Dear colleague,

When the dimer of dimethylindium amide competes with the monomer and the trimer, the share of the indium that it can hold at a given temperature has a ceiling, and one combination of the two association constants fixes that ceiling.

The problem

Suppose that you feed trimethylindium (TMIn) and an excess of ammonia, in an inert carrier gas, into a zone of uniform temperature and pressure. Take as a premise that all the TMIn passes through the adduct and loses methane:

In(CH₃)₃ + NH₃ → (CH₃)₃In·NH₃ → (CH₃)₂InNH₂ + CH₄.

Write A for the amide monomer (CH₃)₂InNH₂. It associates by the reactions

A + A ⇌ A₂ and A + A + A ⇌ A₃.

In our model the gas is ideal, both reactions are at equilibrium, and these three species contain all the indium: there are no larger oligomers, particles, wall deposits or decomposition products. With m the molar concentration of the monomer, the constants K₂ and K₃ are defined by

[A₂] = K₂m², [A₃] = K₃m³.

Thus K₃ refers to forming the trimer from three monomers. The total concentration of indium atoms is C, and the dimer share f₂ is the fraction of those atoms that sit in dimers.

For the standard pressure p° = 100 kPa, I assume the following round enthalpies and entropies of association, per mole of oligomer formed and independent of temperature:

Dimer: ΔH₂° = −150 kJ/mol, ΔS₂° = −150 J/(mol K).
Trimer: ΔH₃° = −290 kJ/mol, ΔS₃° = −310 J/(mol K).

These are assumed parameters, so every number that follows from them belongs to the model and is no measured property of the amide. The zone is at T₁ = 550 K and at a total pressure P = 20 kPa.

(a) Find the largest dimer share at fixed temperature, and the monomer and total concentrations at which it occurs, in terms of K₂ and K₃.

(b) Evaluate them at T₁, and find the inlet mole fraction of TMIn that gives this state.

(c) Find how the indium is divided at C₀ = 2.0 × 10⁻⁵ mol/m³.

(d) Find the range of C in which the dimers hold at least half of the indium.

(e) Find how the peak changes when the zone is heated to T₂ = 600 K.

(f) A separate, made-up isothermal scan of C shows a peak dimer share of 0.70 at C = 3.0 × 10⁻⁴ mol/m³. Find the constants K₂ and K₃ that this reading implies.

The solution

(a) The peak

A dimer carries two indium atoms and a trimer three, so the indium balance is

C = m + 2K₂m² + 3K₃m³. (1)

Its derivative, dC/dm = 1 + 4K₂m + 9K₃m², is positive for m ≥ 0, and C runs from zero to infinity as m does. Each C therefore belongs to one positive m, and we may find the maximum over C by varying m. The dimer share is

f₂ = 2K₂m²/C = 2K₂/(1/m + 2K₂ + 3K₃m). (2)

In the last form the numerator is constant, so f₂ is largest where 1/m + 3K₃m is smallest. Completing the square gives

1/m + 3K₃m = [1/√m − √(3K₃m)]² + 2√(3K₃).

The square is non-negative and vanishes at a single concentration,

m* = 1/√(3K₃). (3)

This is the global maximum of f₂. Putting the minimum value 2√(3K₃) into (2) and cancelling a factor of 2, we obtain

f_max = K₂/[K₂ + √(3K₃)]. (4)

For the remaining parts, introduce the pure numbers

u = m/m* and r = K₂m* = K₂/√(3K₃).

The three terms of (1) become m*u, 2rm*u² and m*u³, so that

C = m*u(1 + 2ru + u²). (5)

The shares of the indium in monomers, dimers and trimers are then

f₁ = 1/D, f₂ = 2ru/D, f₃ = u²/D, with D = 1 + 2ru + u². (6)

At the peak u = 1, and these give

f_max = r/(1 + r), f₁ = f₃ = 1/[2(1 + r)], C* = 2m*(1 + r), (7)

where C* is the total concentration at the peak. You can thus recognise the peak by the fact that monomers and trimers hold equal amounts of indium there, which means three monomer molecules for each trimer molecule. Since f₃/f₁ = u², the indium outside the dimers is mainly in monomers below C* and mainly in trimers above it. The monomer concentration m* is independent of K₂, but the total C* that you must supply depends on both constants.

(b) The numbers at T₁

For an ideal gas the partial pressures p₁ of the monomer and pₙ of the oligomer Aₙ obey the law of mass action,

(pₙ/p°)/(p₁/p°)ⁿ = exp(−ΔGₙ°/RT), with ΔGₙ° = ΔHₙ° − TΔSₙ°,

where R is the gas constant. Each partial pressure is RT times the corresponding concentration. With c° = p°/RT, the constants in concentration units are therefore

K₂ = exp(−ΔG₂°/RT)/c°, K₃ = exp(−ΔG₃°/RT)/(c°)². (8)

At T₁ we have RT = 4.573 kJ/mol and c° = 21.87 mol/m³. The standard Gibbs energies are ΔG₂° = -67.5 kJ/mol and ΔG₃° = -119.5 kJ/mol, and (8) gives

K₂ = 1.18 × 10⁵ m³/mol,
K₃ = 4.67 × 10⁸ m⁶/mol²,
√(3K₃) = 3.74 × 10⁴ m³/mol.

The two terms in the denominator of (4) have the same unit, as a sum requires, and their ratio is r = 3.14. From (3), (4) and (7),

m* = 2.67 × 10⁻⁵ mol/m³,
f_max = 0.759,
C* = 2.21 × 10⁻⁴ mol/m³.

Monomers and trimers each hold a share of 0.121, and the monomer partial pressure is m*RT = 0.122 Pa. No choice of TMIn feed puts more than the fraction f_max of the indium into dimers in this model at T₁.

To convert C* into a feed, we count molecules. Forming the amide turns two molecules, TMIn and NH₃, into two others, A and CH₄, and leaves the count unchanged. Forming a dimer then lowers the count by one, and forming a trimer lowers it by two. A unit volume of the equilibrium gas contains P/RT moles, so it came from P/RT + [A₂] + 2[A₃] moles of inlet gas, of which C moles were TMIn. At the peak [A₂] = rm* and [A₃] = m*/3, and the inlet mole fraction is

x* = C*/[P/RT + (r + 2/3)m*].

With P/RT = 4.37 mol/m³ this gives x* = 5.06 × 10⁻⁵, or 50.6 parts per million.

(c) The division at C₀

For a prescribed total concentration, (5) is a cubic equation for u:

u³ + 2ru² + u = C₀/m* = 0.749.

Its left side increases with positive u, so it has one positive root. Solving numerically gives u = 0.270, and hence m = 7.22 × 10⁻⁶ mol/m³. By (6) the shares are

f₁ = 0.361, f₂ = 0.613, f₃ = 0.026.

This state lies on the monomer side of the peak. To reach the peak from it you must raise C by a factor of 11.1, and the dimer share then gains 0.146.

(d) The range with at least half of the indium in dimers

Dividing the numerator and denominator of f₂ in (6) by u gives

f₂ = 2r/(2r + u + 1/u).

This is unchanged when u is replaced by 1/u, so the peak is symmetric on a logarithmic scale of monomer concentration. The condition f₂ ≥ 1/2 becomes u + 1/u ≤ 2r, or

u² − 2ru + 1 ≤ 0.

It can be met if r ≥ 1, that is, if K₂² ≥ 3K₃. For smaller r the quadratic has no real root, and the dimers hold less than half of the indium at every concentration. Our r exceeds 1, and the edges of the range are

u₊ = r + √(r² − 1) = 6.12, u₋ = r − √(r² − 1) = 0.163,

with u₊u₋ = 1. At either edge 1 + u² = 2ru, so (5) reduces to C = 4rm*u². The limits on the total concentration are

C₋ = 8.96 × 10⁻⁶ mol/m³, C₊ = 0.0126 mol/m³.

Their ratio is C₊/C₋ = u₊⁴ = 1410, which depends on r alone. The same number r therefore sets both the height of the peak and its logarithmic width. The concentration C₀ lies between these limits, in agreement with the dimer share found in (c).

The geometric mean of the limits is √(C₊C₋) = 4rm* = 2f_max C*, here 1.52 times C*. If you took the middle of this range on a logarithmic axis of C as the position of the peak, you would overestimate C* by that factor.

The plot below shows the three shares (6) against C on a logarithmic axis, with the temperature held at T₁ = 550 K. The dimer share reaches its ceiling of 0.759 at C*, where the monomer and trimer curves cross. It exceeds one half between C₋ and C₊, and you can see that the peak lies a little to the left of the middle of this range.

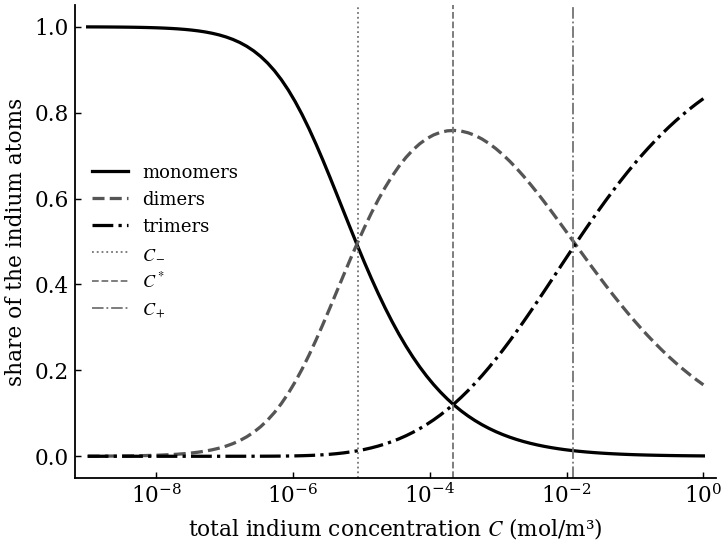

(e) The change with temperature

Consider the exchange reaction

A₂ + A₂ ⇌ A + A₃.

Its equilibrium constant is the pure number Kₓ = [A][A₃]/[A₂]² = K₃/K₂². Dividing the numerator and denominator of (4) by K₂ gives

f_max = 1/[1 + √(3Kₓ)]. (9)

The height of the peak is thus decided by the stability of two dimers against a monomer and a trimer. The factors of c° in (8) cancel in Kₓ, leaving Kₓ = exp(−ΔHₓ°/RT + ΔSₓ°/R), with

ΔHₓ° = ΔH₃° − 2ΔH₂° = 10.0 kJ/mol,
ΔSₓ° = ΔS₃° − 2ΔS₂° = -10.0 J/(mol K).

At T₁ this gives Kₓ = 0.0337. Since r = 1/√(3Kₓ), we have d(ln r)/dT = −ΔHₓ°/(2RT²). From (7), df_max/d(ln r) = f_max(1 − f_max), and the chain rule yields

df_max/dT = −f_max(1 − f_max)ΔHₓ°/(2RT²). (10)

With our positive ΔHₓ° the ceiling falls on heating; its slope at T₁ is −3.64 × 10⁻⁴ K⁻¹.

The position of the peak involves a different enthalpy. Equations (3) and (8) give m* = (c°/√3) exp(ΔG₃°/2RT), and c° is proportional to 1/T, so

d(ln m*)/dT = −ΔH₃°/(2RT²) − 1/T,

which is 0.0558 K⁻¹ at T₁. Evaluating (8) afresh at T₂ gives

K₂ = 8340 m³/mol, K₃ = 2.82 × 10⁶ m⁶/mol²,
m* = 3.44 × 10⁻⁴ mol/m³, r = 2.87,
f_max = 0.742, C* = 0.00266 mol/m³.

Heating from T₁ to T₂ lowers the ceiling by 0.017 and multiplies the concentration needed to reach it by 12.0. If you instead hold C at the value that was best at T₁, solving (5) with the new constants gives u = 0.255 and f₂ = 0.579, on the monomer side of the new peak.

A temperature scan at fixed C has its maximum at a different state from the one found in (a). To see this, regard f₂ as a function of C and T and differentiate the identity f_max(T) = f₂(C*(T), T):

df_max/dT = (∂f₂/∂C) dC*/dT + ∂f₂/∂T.

The first term vanishes at the peak, because ∂f₂/∂C = 0 there. The slope of f₂ with temperature at fixed C = C* is therefore the slope (10), which is negative in our model. Starting from the best concentration at T₁, you would raise the dimer share further by cooling slightly at constant C.

(f) The constants from a measured peak

By (7), 1 + r = 1/(1 − f_max), so the height and position of an isothermal peak give

m* = C*(1 − f_max)/2.

Substituting this into K₂ = r/m* and K₃ = 1/[3(m*)²], we find

K₂ = 2f_max/[C*(1 − f_max)²], K₃ = 4/[3(C*)²(1 − f_max)²]. (11)

For the made-up reading, m* = 4.50 × 10⁻⁵ mol/m³, and

K₂ = 5.19 × 10⁴ m³/mol, K₃ = 1.65 × 10⁸ m⁶/mol².

Equation (11) requires the share of indium atoms. If your signal counts molecules, the fraction of the indium-bearing molecules that are dimers is

y₂ = K₂m²/(m + K₂m² + K₃m³) = K₂/(1/m + K₂ + K₃m).

Completing the square as in (a), with K₃ in place of 3K₃, puts its maximum at m = 1/√K₃ = √3 m*, with the value K₂/(K₂ + 2√K₃). For the constants of (b) that maximum is 0.731 and occurs at C = 6.89 × 10⁻⁴ mol/m³, whereas the share of indium atoms peaks at 0.759 for C = 2.21 × 10⁻⁴ mol/m³. You must therefore weight the monomer, dimer and trimer concentrations by one, two and three before you locate the peak and apply (11).

With best regards